# Copper nuclei and atoms in a harmonic trap

Atoms in a one-dimensional harmonic trap occupy a ladder of levels spaced by $\hbar\omega$. Open the trap slowly, with the gas isolated, and the spacing and temperature fall together. Copper nuclei, with spin $3/2$, also have equally spaced levels, and the magnetic field $B$ plays the part of $\omega$. The drawing follows independent nuclei, with one average moment for the two isotopes, through a cooling cycle.

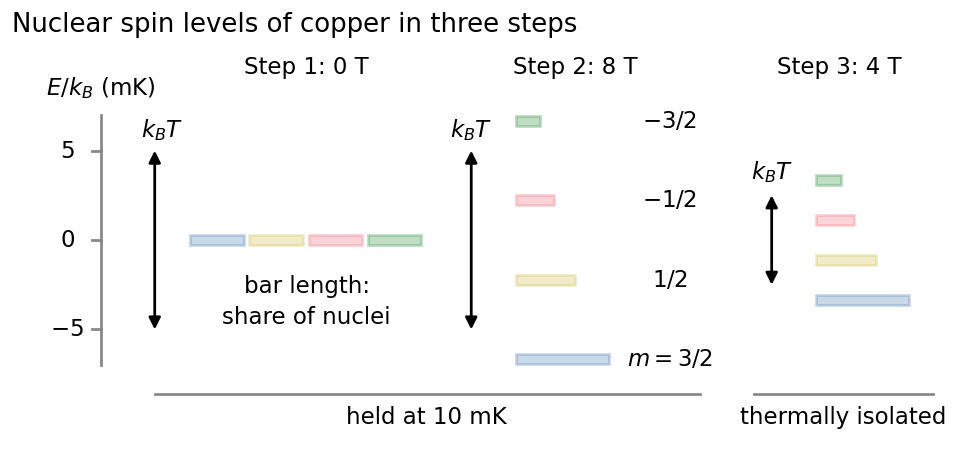

**Step 1 adds a ceiling on entropy.** With no field, the four levels coincide and the four bars are equal, so the molar entropy is $R\ln4=1.39R$. The trap has no such state: as $\omega\to0$ at fixed temperature, ever more levels come within thermal reach and the entropy grows without limit.

**Step 2 adds a spacing.** Neighbouring levels are now about 4.4 mK apart, while the arrow spans 10 mK. Each bar should therefore be $e^{-0.44}\approx0.64$ times as long as the one below it, which the drawn lengths confirm. A trap with $\hbar\omega/k_BT=0.44$ has the same ratio from rung to rung, but its ladder continues: a fraction $e^{-4\times0.44}\approx17\%$ of the atoms sits above the fourth level. For the nuclei, the green bar is the end.

That missing upper part changes what compression achieves. From bottom to top, the bars hold shares of about 0.43, 0.28, 0.18 and 0.11. Put into $-R\sum p\ln p$, these give $1.27R$, so the whole rise from 0 to 8 T has removed only about $0.11R$. In the trap, a single doubling of $\omega$ at constant temperature, ending at the same ratio 0.44, removes about $R\ln2=0.69R$. Doubling the spacing there roughly halves the number of levels within thermal reach. The nuclei have only four levels, all still within reach, and the field merely tilts their populations.

**Step 3 adds isolation.** Compare the bars with those of step 2, colour by colour, and then compare the two arrows. The slow change of field has moved the levels without moving nuclei between them. Unchanged populations on a compressed ladder require an unchanged ratio of spacing to $k_BT$, and this fixes the new spin temperature. Here the trap analogy carries over completely: $T/B$ is constant for the nuclei as $T/\omega$ is for the atoms. The cooling factor depends on how far the ladder shrinks, however little entropy was removed beforehand.

For the nuclei, this scaling ends when the field no longer sets the level spacing. Coupling between them acts with a strength equivalent to about 0.35 mT, so the rule $T\propto B$ holds only well above that field. Below it, lowering $B$ further barely changes the energy scale, and the spin temperature levels off above zero.